# Sb as a surfactant on GaInP: margin comments on a wrong gap estimate

**The attempt in Section 2 is wrong.** It counts the antimony that sits on the surface and removes order, and it neglects the antimony that is built into the crystal and lowers the gap. It therefore concludes, falsely, that a larger Sb supply cannot reduce the gap.

## 1. Conventions and premises

**On the system.** A model alloy of the GaInP kind, with equal numbers of Ga and In atoms, grows at 620 °C from a vapour to which trimethylantimony is added. Temperature, growth rate and Ga:In ratio stay fixed while the Sb supply is varied. All material parameters below are assumed, so every result in numbers belongs to the model.

**On the supply.** Trimethylantimony enters the model through the ratio $r=a_{\mathrm{Sb}}/a_{\mathrm{P}}$ of the activities of Sb and P, taken per atom in the vapour at the growing surface. Every supply quoted is a value of this activity ratio.

**On the order parameter.** In the ordered crystal, successive (111) planes of the group-III sublattice have Ga fractions $(1+S)/2$ and $(1-S)/2$. The random alloy has $S=0$, and alternating planes of pure Ga and pure In have $S=1$. Growth without Sb gives $S_0$, with the assumed value $S_0$ = 0.5.

**On the surface.** The group-V surface sites are equivalent and independent, and each holds one atom, either P or Sb. The Sb fraction on these sites is the coverage $\theta$. Exchange with the vapour is taken to be fast enough to keep $\theta$ at its equilibrium value during growth.

**On the question.** Let $\delta E$ be the gap of a layer grown at supply $r$ minus the gap of the layer grown without Sb, so that a positive $\delta E$ is a rise. The aim is a rise of at least $D$ = 100 meV. Which supplies achieve it, and what is the rise at the high supply $r_{\mathrm H}$ = 0.02?

## 2. The wrong attempt

**At the coverage.** The competition for sites is the exchange

$$\mathrm{Sb(vapour)}+\mathrm{P(surface)}\rightleftharpoons\mathrm{Sb(surface)}+\mathrm{P(vapour)},$$

with standard free energy $\Delta G^\circ$ per atom and exchange constant $K=\exp(-\Delta G^\circ/k_BT)$. Measured from the P-covered surface, the free energy per site is

$$g(\theta)=\theta\,(\Delta G^\circ-k_BT\ln r)+k_BT\,[\theta\ln\theta+(1-\theta)\ln(1-\theta)].$$

The second term is the mixing entropy of independent sites, multiplied by $-T$. Setting $dg/d\theta=0$ gives

$$\frac{\theta}{1-\theta}=Kr\equiv u,\qquad \theta=\frac{u}{1+u}.\tag{1}$$

The reduced supply $u$ is thus the number of Sb atoms per P atom on the surface. The assumed value $K$ = 4000 corresponds to $\Delta G^\circ$ = −0.638 eV at the growth temperature. Half the sites carry Sb at $r=1/K$ = 2.50 × 10⁻⁴.

**At the order.** Crystal formed under P-covered sites is taken to acquire the order $S_0$, and crystal formed under Sb-covered sites to acquire none. All ordered patches share the same set of (111) planes and the same choice of which planes are Ga-rich. Plane compositions average linearly, so the mean order is

$$S=(1-\theta)\,S_0=\frac{S_0}{1+u}.\tag{2}$$

**At the square in the gap law.** A translation by one plane interchanges the Ga-rich and In-rich planes. It turns $S$ into $-S$ and leaves the gap unchanged, so a gap that is analytic in $S$ has no linear term. The model keeps the quadratic term and writes, for the Sb-free alloy,

$$E_g=E_{\mathrm r}-\Delta E_g\,S^2.\tag{3}$$

Here $E_{\mathrm r}$ is the gap of the random alloy, and $\Delta E_g$ is the reduction at full order, assumed to be 0.5 eV.

**At the word "coherently".** The patches are taken to be much smaller than the extent of the band-edge states, so that these states respond to the mean order of line (2). The order is averaged first and squared afterwards. This premise is what coherent averaging means here.

**At the subtraction (the wrong step).** The attempt applies line (3) to the layers grown with and without Sb and takes the difference. The subscript W marks this wrong estimate of the total shift:

$$\delta E_{\mathrm W}=\left(E_{\mathrm r}-\Delta E_g S^2\right)-\left(E_{\mathrm r}-\Delta E_g S_0^2\right).\tag{4}$$

Inserting line (2) gives

$$\delta E_{\mathrm W}=A\left[1-\frac{1}{(1+u)^2}\right],\qquad A=\Delta E_g S_0^2.\tag{5}$$

The amplitude $A$ = 125 meV is the whole gap reduction that order causes in the Sb-free layer.

**At the wrong answer.** For $D<A$, the condition $\delta E_{\mathrm W}\ge D$ becomes

$$r\ge r_{\mathrm W}=\frac{1}{K}\left[\left(1-\frac{D}{A}\right)^{-1/2}-1\right].\tag{6}$$

This gives $r_{\mathrm W}$ = 3.09 × 10⁻⁴ and no upper limit. At $r_{\mathrm H}$ the attempt predicts a rise of 125.0 meV and declares the aim met with 25.0 meV to spare. **Both the missing upper limit and this rise are wrong.**

## 3. The symptom

**At the shape of line (5).** The slope of the wrong estimate is

$$\frac{d\,\delta E_{\mathrm W}}{du}=\frac{2A}{(1+u)^3}>0.\tag{7}$$

The attempt is therefore committed to a gap that climbs monotonically toward a plateau at $A$. A fall of the gap with rising supply contradicts it for every positive choice of $K$, $S_0$ and $\Delta E_g$.

**At a second measure of order.** The order can be found without using the gap. At the superlattice reflection, successive group-III planes scatter in opposite phase. Their mean scattering factors are $[(1\pm S)f_{\mathrm{Ga}}+(1\mp S)f_{\mathrm{In}}]/2$, and the difference between them is $S\,(f_{\mathrm{Ga}}-f_{\mathrm{In}})$. For kinematic scattering from atoms on undisplaced sites, the intensity is proportional to $S^2$.

Line (4) offers its own value of the order, read from the gap shift:

$$S_{\mathrm{app}}=\sqrt{S_0^2-\frac{\delta E}{\Delta E_g}}.\tag{8}$$

If the attempt were right, this apparent order would equal the order from diffraction at every supply.

**At a supply series.** The table shows what the two probes would return for the model alloy. Its entries are computed from line (2) and from the mended line (12), with the assumed parameters of Section 5.

| Supply $r$ | Order $S$ | Gap shift $\delta E$ (meV) | Apparent order $S_{\mathrm{app}}$ |
|---|---|---|---|
| 0.0002 | 0.278 | 85.6 | 0.281 |
| 0.001 | 0.100 | 116.0 | 0.134 |
| 0.005 | 0.0238 | 104.8 | 0.201 |
| 0.02 | 0.00617 | 46.2 | 0.397 |
| 0.04 | 0.00311 | -30.0 | 0.557 |

From the second row onward, **the gap falls while the order also falls**. This is the symptom. Read through line (8), the falling gap looks like a return of order, which the superlattice intensity does not show. In the last row the gap lies below that of the Sb-free layer, and $S_{\mathrm{app}}$ exceeds $S_0$, although Sb can do nothing in line (2) but reduce the order.

**At a repair that fails.** One might blame the coherent average. Suppose that the patches are large enough for each to have its own gap, and that the mean of these gaps is recorded. The square is then taken before the average, so $\langle S^2\rangle=(1-\theta)S_0^2$ and the shift is $A\theta$. This is smaller than line (5) by $A\theta(1-\theta)$, but it still rises monotonically with supply.

More generally, any mixture of patches with local order between $-S_0$ and $S_0$ has $\langle S\rangle^2\le\langle S^2\rangle\le S_0^2$. With line (3), neither way of averaging can then give a negative shift. The last row calls for a variable other than order.

**At a warning that needs no data.** At $r_{\mathrm H}$, line (1) puts Sb on 98.8 % of the sites, or 80 Sb atoms for each P atom. The attempt builds the entire group-V sublattice out of the remaining P atoms. None of its premises says that the growing crystal rejects Sb so completely.

## 4. The faulty line

**At line (4).** The fault is the cancellation of $E_{\mathrm r}$. Line (3) was laid down for the Sb-free alloy, and line (4) applies it to a layer grown under Sb. That layer has the composition $\mathrm{Ga}_{1/2}\mathrm{In}_{1/2}\mathrm{P}_{1-y}\mathrm{Sb}_y$, where $y$ is the Sb fraction on the group-V sublattice. Its random-alloy gap is $E_{\mathrm r}(y)$, whereas that of the reference layer is $E_{\mathrm r}(0)$. The difference between them has been dropped.

**At the missing derivative.** The supply acts on the gap along two routes:

$$\frac{dE_g}{dr}=\frac{\partial E_g}{\partial S}\frac{dS}{dr}+\frac{\partial E_g}{\partial y}\frac{dy}{dr}.\tag{9}$$

The attempt keeps the first term. By line (7), that term dies away as $(1+u)^{-3}$, so a second term that is small at low supply can control the slope at high supply.

**At what survives.** Lines (1) and (2) stand, and so does line (3) for $y=0$. Line (5) is the correct contribution of lost order to the shift. The error lies in equating that contribution with the whole shift, and line (6) inherits it.

## 5. The mended derivation

**At the step from coverage to composition.** Let a surface P atom be buried in the crystal with rate coefficient $k_{\mathrm P}$ and a surface Sb atom with rate coefficient $k_{\mathrm{Sb}}$, and let buried atoms stay in place. The burial fluxes per site are $k_{\mathrm P}(1-\theta)$ and $k_{\mathrm{Sb}}\theta$. A surfactant is described by a small ratio $\sigma=k_{\mathrm{Sb}}/k_{\mathrm P}$, with $0<\sigma<1$; the assumed value is $\sigma$ = 0.0002. This ratio is taken to be independent of the supply, while the common scale of the two coefficients adjusts to keep the total burial flux, and hence the growth rate, fixed. The Sb share of the total flux is

$$y=\frac{\sigma\theta}{\sigma\theta+1-\theta}=\frac{\sigma u}{1+\sigma u}.\tag{10}$$

**At the two scales of supply.** Saturation of the coverage does not stop the growth of $y$. The composition follows the ratio $\theta/(1-\theta)$, which keeps increasing as the last P atoms are displaced. The order is halved at $r=1/K$, whereas line (10) reaches its own half value at $r=1/(\sigma K)$, larger by the factor $1/\sigma$. For $1/K\ll r\ll1/(\sigma K)$, lines (2) and (10) give $S\ll S_0$ and $y\simeq\sigma Kr$, so the order is nearly spent and $y$ grows almost in proportion to $r$. For any $\sigma>0$, line (10) tends to $y=1$ as $r\to\infty$, so the plateau of the attempt assigns the gap of a phosphide to a crystal that contains no phosphorus.

**At the enlarged gap law.** The model takes incorporated Sb to lower the gap linearly and to leave $S_0$ and $\Delta E_g$ unchanged:

$$E_g(S,y)=E_{\mathrm r}(0)-b\,y-\Delta E_g S^2.\tag{11}$$

The coefficient $b$ is the total slope at fixed Ga:In ratio, including any effect of the strain that Sb introduces. Its assumed value is 5 eV, or 50 meV for each per cent of Sb. The crystal is taken to remain a single phase with randomly placed Sb, and line (11) is assumed to apply up to $y$ = 0.05. Every gap shift quoted lies within that range.

**At the corrected subtraction.** Forming $E_g(S,y)-E_g(S_0,0)$ with lines (2) and (10) gives the mended result:

$$\boxed{\;\delta E=\Delta E_g S_0^2\left[1-\frac{1}{(1+Kr)^2}\right]-b\,\frac{\sigma Kr}{1+\sigma Kr}\;}\tag{12}$$

It reduces to line (5) when $\sigma$ or $b$ vanishes. In terms of the reduced supply,

$$\frac{\delta E}{A}=1-\frac{1}{(1+u)^2}-\frac{\varepsilon u}{1+\sigma u},\qquad \varepsilon=\frac{b\sigma}{A}.\tag{13}$$

The number $\varepsilon$ compares the initial gap loss per unit of $u$ with the whole gain available from disorder. Here $\varepsilon$ = 0.0080.

**At the apparent return of order.** Inserting line (12) into line (8) gives

$$S_{\mathrm{app}}^2=S^2+\frac{b\,y}{\Delta E_g}.\tag{14}$$

The attempt thus reads incorporated Sb as order. Conversely, when $S$ is known from diffraction, $\Delta E_g(S_{\mathrm{app}}^2-S^2)$ isolates the Sb term $by$.

**At the maximum.** Differentiating line (13) gives

$$\frac{1}{A}\frac{d\,\delta E}{du}=\frac{2}{(1+u)^3}-\frac{\varepsilon}{(1+\sigma u)^2}.\tag{15}$$

The slope has the sign of $2G(u)-\varepsilon$, where $G(u)=(1+\sigma u)^2/(1+u)^3$. This function starts at $G(0)=1$ and tends to zero. It decreases throughout, because

$$\frac{d\ln G}{du}=\frac{2\sigma-3-\sigma u}{(1+u)(1+\sigma u)}<0$$

for $\sigma<1$. If $\varepsilon\ge2$, the gap falls from the first addition of Sb. If $\varepsilon<2$, as here, the gap has a single maximum, at the root $u_*$ of

$$\varepsilon\,(1+u_*)^3=2\,(1+\sigma u_*)^2.\tag{16}$$

**At the closed form for the peak.** For $\sigma u_*\ll1$, replace $1+\sigma u_*$ by 1. Line (16) then gives $1+u_*$ as a cube root, and it also gives $\varepsilon(1+u_*)=2/(1+u_*)^2$. Using both in line (13),

$$r_*\simeq\frac{1}{K}\left[\left(\frac{2}{\varepsilon}\right)^{1/3}-1\right],\qquad \delta E_{\max}\simeq A\left[1+\varepsilon-3\left(\frac{\varepsilon}{2}\right)^{2/3}\right].\tag{17}$$

These forms give $r_*$ = 0.001325 and $\delta E_{\max}$ = 116.55 meV. The numerical root of line (16) gives 0.001326 and 116.56 meV.

**At the state of the crystal at the peak.** The widest gap belongs to a crystal that is still partly ordered, with $S$ = 0.0793 and $y$ = 0.106 %. It falls short of the supposed plateau by 8.44 meV. Residual order accounts for 3.15 meV of this and incorporated Sb for 5.30 meV.

## 6. The size of the error

**At the absolute and relative error.** The attempt overestimates the shift by $\delta E_{\mathrm W}-\delta E=by$. Since $1-(1+u)^{-2}=u(2+u)/(1+u)^2$, the error as a fraction of the predicted rise is

$$\rho=\frac{by}{\delta E_{\mathrm W}}=\frac{\varepsilon\,(1+u)^2}{(2+u)(1+\sigma u)},\qquad \delta E=(1-\rho)\,\delta E_{\mathrm W}.\tag{18}$$

For the model alloy at 620 °C the values are as follows.

| Supply $r$ | Sb fraction $y$ (%) | Wrong shift (meV) | Mended shift (meV) | Error $by$ (meV) | $\rho$ (%) |
|---|---|---|---|---|---|
| 0.0002 | 0.0160 | 86.4 | 85.6 | 0.8 | 0.9 |
| 0.001 | 0.0799 | 120.0 | 116.0 | 4.0 | 3.3 |
| 0.005 | 0.398 | 124.7 | 104.8 | 19.9 | 16.0 |
| 0.02 | 1.57 | 125.0 | 46.2 | 78.7 | 63.0 |
| 0.04 | 3.10 | 125.0 | -30.0 | 155.0 | 124.0 |

**At why low supply hides the slip.** As $u\to0$, the fraction $\rho$ tends to $\varepsilon/2$, here 0.40 %. A series confined to low supply therefore follows line (5) closely. The fraction grows monotonically, however, since

$$\frac{d\ln\rho}{du}=\frac{2}{1+u}-\frac{1}{2+u}-\frac{\sigma}{1+\sigma u},$$

and each subtracted term is smaller than $1/(1+u)$ when $\sigma<1$.

**At the supply where a tolerance is reached.** Set $\rho=\phi$, with $\varepsilon/2<\phi<b/A$, and write $w=1+u$. Line (18) becomes the quadratic $(\varepsilon/\phi-\sigma)w^2-w-(1-\sigma)=0$. Its positive root gives

$$r_\phi=\frac{1}{K}\left[\frac{1+\sqrt{1+4(1-\sigma)(\varepsilon/\phi-\sigma)}}{2(\varepsilon/\phi-\sigma)}-1\right].\tag{19}$$

The error reaches one tenth of the predicted rise at $r$ = 0.00312. It cancels the whole rise, $\phi=1$, at $r$ = 0.0320, where $y$ = 2.50 %. A layer grown there has the same gap as the Sb-free layer, although its order has dropped to $S$ = 0.00387. Beyond that supply the attempt has the wrong sign.

**At the answer for the high supply.** At $r_{\mathrm H}$ the gap rises by 46.2 meV, against the predicted 125.0 meV. The attempt is too high by 78.7 meV, a factor of 2.70, and the layer misses the aim by 53.8 meV. Raising the supply from $r_*$ to $r_{\mathrm H}$ gains 3.1 meV from further disorder and loses 73.4 meV to incorporated Sb. These figures rest on the assumed burial ratio: with $\sigma$ ten times smaller, the error at $r_{\mathrm H}$ would be 8.0 meV.

**At the answer for the allowed supplies.** The mended shift has a single maximum, which lies above $D$, so the supplies that meet the aim form a window. Solving $\delta E=D$ with line (12) puts its edges at $r$ = 3.24 × 10⁻⁴ and $r$ = 0.00623. The lower edge lies 4.9 % above the value from line (6). The upper edge is absent from the attempt, and the supply $r_{\mathrm H}$ exceeds it by a factor of 3.2.

The gap shift from the wrong line (5) and from the mended line (12) is plotted against the supply on a logarithmic axis, with $K$ = 4000, $A$ = 125 meV, $\sigma$ = 0.0002 and $b$ = 5 eV held fixed. The curves nearly coincide at low supply, but the wrong one levels off at $A$, while the mended one peaks at $r_*$ and falls through zero at $r$ = 0.0320. The vertical distance between them is the error $by$, and the two crossings of the mended curve with the level $D$ are the edges of the window.

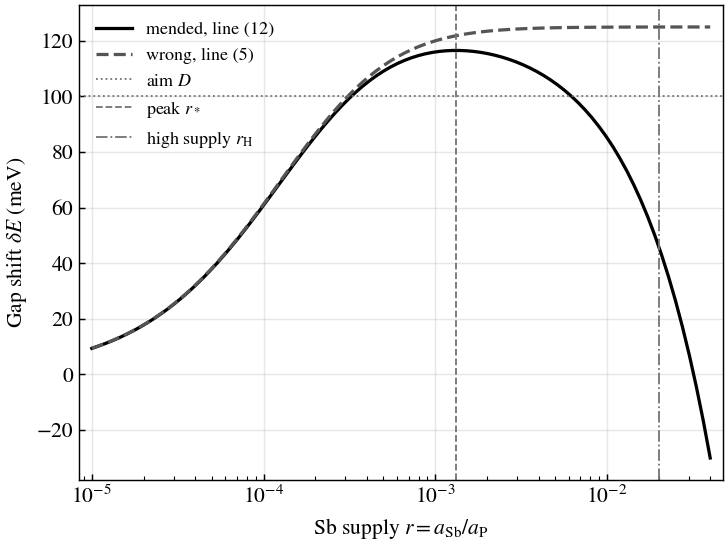

